Confined-etchant flux between a catalyst tool and a silicon workpiece

1. The gap and its conventions

A flat catalyst tool faces a flat silicon workpiece across a gap of width g filled with solution. The coordinate x runs from the tool surface, x = 0, to the silicon surface, x = g. The etchant has number concentration c(x), and its flux N(x) counts molecules per area and time, positive towards the silicon.

The premises are these.

• The tool holds the concentration at its surface: c(0) = c₀.
• The etchant moves along x by diffusion alone, with uniform diffusivity D, so N = −D dc/dx.
• The solution destroys the etchant at the rate k c per volume, with uniform k.
• The silicon consumes the etchant at the rate s c(g) per area, where s is a velocity.
• The state is steady, and g, D, k, s and c₀ are positive.

The quantity sought is J = N(g), the flux consumed by the silicon. Three combinations shorten the work:

  ℓ = √(D/k),  γ = g/ℓ,  σ = sℓ/D.

Here ℓ is a length, while γ and σ are pure numbers. The result, derived below in two ways, is

  J = s c₀ / [cosh γ + σ sinh γ].

The slow surface reaction is the case σ ≪ 1. Since D/ℓ = √(Dk), this means that s is much smaller than the velocity √(Dk).

Pause and predict: what should J become when the gap closes, g → 0?

Answer: the silicon then meets the concentration c₀ held by the tool, so J → s c₀. The formula agrees, because cosh 0 = 1 and sinh 0 = 0.

2. First derivation: solve for the concentration profile

Step 1. Balance a thin slab.

Take the slab between x and x + dx. Per area, N(x) enters, N(x + dx) leaves and k c dx is destroyed. In the steady state

  N(x) − N(x + dx) = k c dx,  hence  −dN/dx = k c.

Inserting N = −D dc/dx gives

  D d²c/dx² = k c,  or  d²c/dx² = c/ℓ².

Pause and predict: which functions return to themselves, divided by ℓ², after two derivatives? From which surface should distance be measured to make the condition at the silicon simple?

Answer: hyperbolic cosines and sines of distance over ℓ do so. Measuring from the silicon is convenient, because there the sine vanishes and the cosine equals 1.

Step 2. Write the general solution.

Let u = (g − x)/ℓ. Then

  c = A cosh u + B sinh u.

The two functions are linearly independent and the equation is linear and of second order, so every solution has this form.

Step 3. Apply the condition at the silicon.

Since du/dx = −1/ℓ,

  N = −D dc/dx = (D/ℓ)(A sinh u + B cosh u).

At x = g, where u = 0, the concentration is A and the flux is DB/ℓ. The flux arriving must equal the flux consumed:

  DB/ℓ = sA,  hence  B = σA.

Pause and predict: one constant is left. Which premise has not been used yet?

Answer: the concentration held by the tool.

Step 4. Apply the condition at the tool.

At x = 0, u = γ, so

  c₀ = A (cosh γ + σ sinh γ).

The constant A is the concentration at the silicon. The consumed flux is therefore

  J = sA = s c₀ / [cosh γ + σ sinh γ].

This completes the first derivation.

Step 5. Check the count of molecules.

The flux leaving the tool is

  N(0) = (D/ℓ) A (sinh γ + σ cosh γ).

The loss in the solution, per area, is

  k ∫₀^g c dx = kℓA [sinh γ + σ(cosh γ − 1)].

Because kℓ = D/ℓ, subtracting the loss from N(0) leaves (D/ℓ)Aσ = sA, which is J. The etchant leaving the tool is thus fully accounted for by destruction in the solution and consumption at the silicon.

3. Second derivation: build the gap slice by slice

This route does not solve for a concentration profile. It starts with a closed gap and asks how the fluxes change as the gap widens.

Step 1. Define two responses.

For a gap of width g, let

  Y(g) = flux leaving the tool, divided by c₀,
  T(g) = flux consumed by the silicon, divided by c₀.

Both transport and reaction are linear in concentration, so Y and T do not depend on c₀. Both are velocities. At zero gap everything leaving the tool enters the silicon reaction, so

  Y(0) = T(0) = s.

Step 2. Insert a thin slice of solution at the tool side.

The slice has thickness δ. Its outer face is held at c₀, and its inner face has some concentration c₁. The old gap, of width g, now behaves as if a tool held c₁ at its entrance. It therefore draws the flux Y(g)c₁ and delivers T(g)c₁ to the silicon.

Pause and predict: the slice does two things to the etchant. What are they, and which of them raises the flux that the tool must supply?

Answer: the slice lowers the concentration reaching the old gap, and it destroys some etchant itself. The first lowers the demand on the tool; the second raises it.

Step 3. Put both effects into equations.

To first order in δ, diffusion through the slice requires the concentration drop

  c₀ − c₁ = Y(g) c₀ δ/D,

and the slice destroys k c₀ δ per area and time. Replacing c₁ by c₀ in these two small terms changes them in order δ² alone. The tool supplies what the old gap draws plus what the slice destroys:

  Y(g + δ) c₀ = Y(g) c₁ + k c₀ δ
              = Y(g) c₀ [1 − Y(g)δ/D] + k c₀ δ.

The silicon receives

  T(g + δ) c₀ = T(g) c₁ = T(g) c₀ [1 − Y(g)δ/D].

Dividing by c₀δ and letting δ → 0 gives

  dY/dg = k − Y²/D,
  dT/dg = −YT/D.

The unknowns now depend on the gap width, and both are known at g = 0.

Step 4. Remove the units.

Set y = Yℓ/D. Then y(0) = σ. Since g = ℓγ and D/ℓ² = k, the equations become

  dy/dγ = 1 − y²,
  dT/dγ = −yT.

Pause and predict: start with σ below 1. Does y rise or fall as the gap widens, and can it pass 1?

Answer: it rises, because 1 − y² is positive. It cannot reach 1 at a finite gap, because y = 1 is itself a solution and two different solutions of this equation cannot meet.

Step 5. Solve for y.

For σ < 1, separate the variables and integrate from zero gap:

  ½ ln[(1 + y)/(1 − y)] = γ + ½ ln[(1 + σ)/(1 − σ)].

Hence

  (1 + y)/(1 − y) = e^(2γ) (1 + σ)/(1 − σ).

Solving for y and multiplying numerator and denominator by e^(−γ) gives

  y = [(1 + σ)e^γ − (1 − σ)e^(−γ)] / [(1 + σ)e^γ + (1 − σ)e^(−γ)]
    = [sinh γ + σ cosh γ] / [cosh γ + σ sinh γ].

Pause and predict: the equation for T needs the integral of y. What relation between numerator and denominator makes it easy?

Answer: the numerator is the derivative of the denominator with respect to γ.

Step 6. Obtain the flux at the silicon.

Call the denominator Q(γ) = cosh γ + σ sinh γ. Then y = Q′/Q, where the prime means d/dγ, and

  d(TQ)/dγ = −yTQ + TQ′ = −TQ′ + TQ′ = 0.

So TQ keeps its value at zero gap. There T = s and Q = 1, which gives T = s/Q and

  J = c₀T = s c₀ / [cosh γ + σ sinh γ].

The restriction σ < 1 can now be lifted. For every positive σ, Q″ = Q, so the derivative of Q′/Q is 1 − (Q′/Q)². Its starting value is σ. It therefore solves the same initial-value problem, whose solution is unique, and Step 6 follows unchanged.

4. What each route assumes

Both routes use the premises of Section 1: steady diffusion along one direction, uniform D and k, destruction and consumption proportional to concentration, and a held concentration at the tool. They are independent as methods of solution, not as models of the gap.

The first route assumes in addition a concentration with two derivatives inside the gap. It treats the gap as a boundary-value problem: one condition at each surface fixes the two constants. In return it supplies c(x) at every point.

The second route assumes that the response to the tool concentration is linear, so that a gap can be described by the ratios Y and T. It also assumes that these ratios vary differentiably as a slice is added. It treats the gap as an initial-value problem in its width. The silicon condition supplies the starting value s, and the tool condition enters through the definition of the ratios.

Pause and predict: suppose D and k vary with distance z from the silicon. Which equation of the second route must be rebuilt?

Answer: the slice balance keeps its form. A slice added at distance z brings its own D(z) and k(z), so dY/dz = k(z) − Y²/D(z) and dT/dz = −YT/D(z). The integration of Step 5 used constant D and k, so the hyperbolic result does not carry over in general. In the first route, the balance becomes d(D dc/dx)/dx = k c, and its general solution must likewise be found anew.

5. The slow reaction on silicon

Factor out the hyperbolic cosine:

  J = (s c₀/cosh γ) / (1 + σ tanh γ).

Pause and predict: if σ ≪ 1, must the gap also be narrow before the term with σ may be dropped?

Answer: no. For every positive γ, tanh γ lies between 0 and 1. The slow-reaction expression

  J_slow = s c₀/cosh γ

exceeds J by the fraction σ tanh γ, which is below σ at every gap width. In this limit the silicon samples a concentration c₀/cosh γ that does not depend on s, and the flux is proportional to s.

Now compare a high spot at gap g_H with a recess at the larger gap g_R. Treat each as a wide flat area to which the one-dimensional result applies, with the same s and c₀. Define the selectivity

  S = J(g_H)/J(g_R) = Q(γ_R)/Q(γ_H).

Let Δ = (g_R − g_H)/ℓ. The addition rules for hyperbolic functions give

  Q(γ_H + Δ) = Q(γ_H) cosh Δ + Q′(γ_H) sinh Δ,

and therefore

  S = cosh Δ + y(γ_H) sinh Δ.

Pause and predict: keep the step height fixed and move the tool away. What happens to the selectivity and to the flux?

Answer: for σ < 1, y rises with the gap, so S rises. It stays below cosh Δ + sinh Δ = e^Δ, because y stays below 1. The flux falls at the same time, because Q grows. A wider gap thus buys selectivity at the cost of flux.

If each consumed etchant molecule removes the same amount of silicon at both places, S is also the ratio of removal rates. The high spot then recedes faster than the recess, and the step shrinks.

6. A worked model

Consider a model etchant acting on silicon, with assumed diffusivity D = 10⁻⁵ cm²/s, assumed destruction rate k = 4000 s⁻¹ and assumed surface velocity s = 0.001 cm/s. The tool holds c₀ = 10¹⁹ cm⁻³. The high spot lies at g_H = 500 nm and the recess at g_R = 1500 nm.

First find the scales:

  ℓ = √(D/k) = 500 nm,
  σ = sℓ/D = 0.00500.

The surface reaction is slow in the sense required. The fluxes follow:

  J(g_H) = 6.46 × 10¹⁵ cm⁻² s⁻¹,
  J(g_R) = 9.88 × 10¹⁴ cm⁻² s⁻¹.

Their ratio is S = 6.53, below the bound e^Δ = 7.39. At the high spot, the slow-reaction expression exceeds the full result by 0.381 percent.

Pause and predict: remove the destruction in solution but keep g, D and s. Does the gap still favour the high spot strongly?

Answer: let k → 0. Then ℓ grows without bound, cosh γ → 1 and σ sinh γ → sg/D, so

  J → s c₀/(1 + sg/D).

In this limit σ = s/√(Dk) grows without bound; the measure of a slow surface reaction is now sg/D. The selectivity becomes

  (1 + s g_R/D)/(1 + s g_H/D) = 1.010.

In this model the selectivity therefore comes almost entirely from destruction of the etchant on its way across the gap.

With destruction in the solution, the flux falls by a factor of 6.53 between g_H and g_R, whereas without destruction it hardly changes. The plot shows J on a logarithmic scale against the gap width g for both cases, with D = 10⁻⁵ cm²/s, s = 0.001 cm/s and c₀ = 10¹⁹ cm⁻³ held fixed; the curve with destruction has k = 4000 s⁻¹. Both curves start from the same flux s c₀ at zero gap and separate as the gap widens.

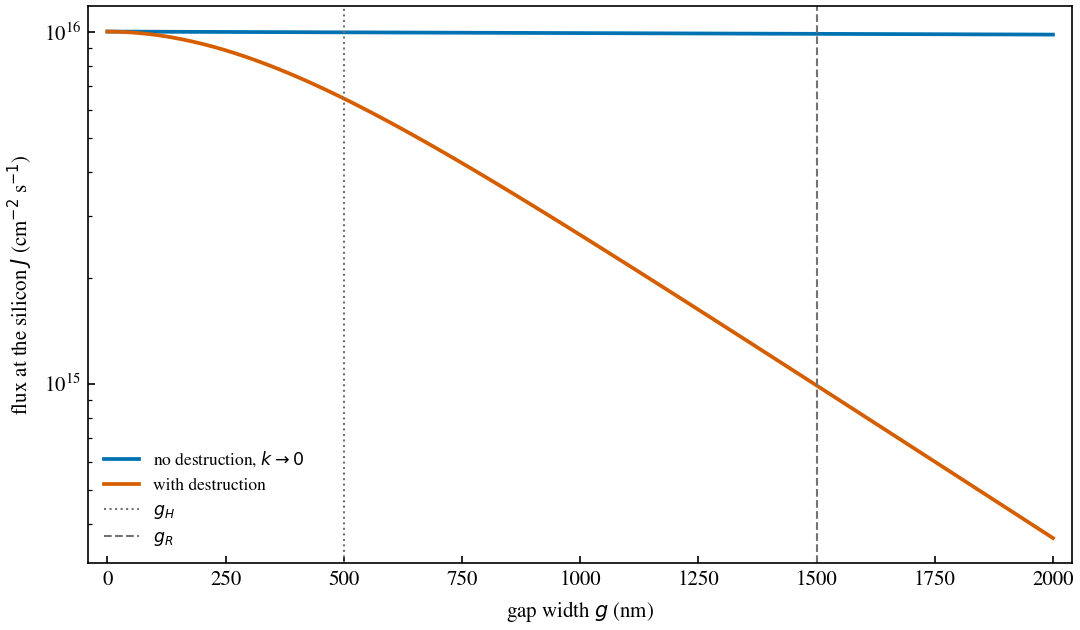

These values belong to the model, because D, k and s were assumed.

7. Problems with solutions

Problem 1. At what gap does the flux fall to half its zero-gap value?

Set Q = 2 and z = e^γ. Writing the hyperbolic functions as exponentials gives

  (1 + σ)z² − 4z + (1 − σ) = 0.

The root with z > 1 yields

  g_half = ℓ ln{[2 + √(3 + σ²)]/(1 + σ)}.

The other root has z < 1 for positive σ, whereas a positive gap requires z > 1. For the model of Section 6, g_half = 656 nm.

Problem 2. What fraction of the etchant leaving the tool is consumed by the silicon?

Divide J by N(0), using the expressions in the first derivation:

  J/N(0) = σ/(sinh γ + σ cosh γ).

At the model's high spot this is 0.423 percent. The rest is destroyed in solution.

Problem 3. Keep the gap, D and k fixed and let the surface reaction become very fast. What limits the flux?

Since s = σD/ℓ,

  J = (D c₀/ℓ) σ/(cosh γ + σ sinh γ).

As σ → ∞, this tends to

  J → D c₀/(ℓ sinh γ).

The velocity s has disappeared: diffusion and destruction in the gap set the flux. In the slow case the opposite dependence holds, with J proportional to s.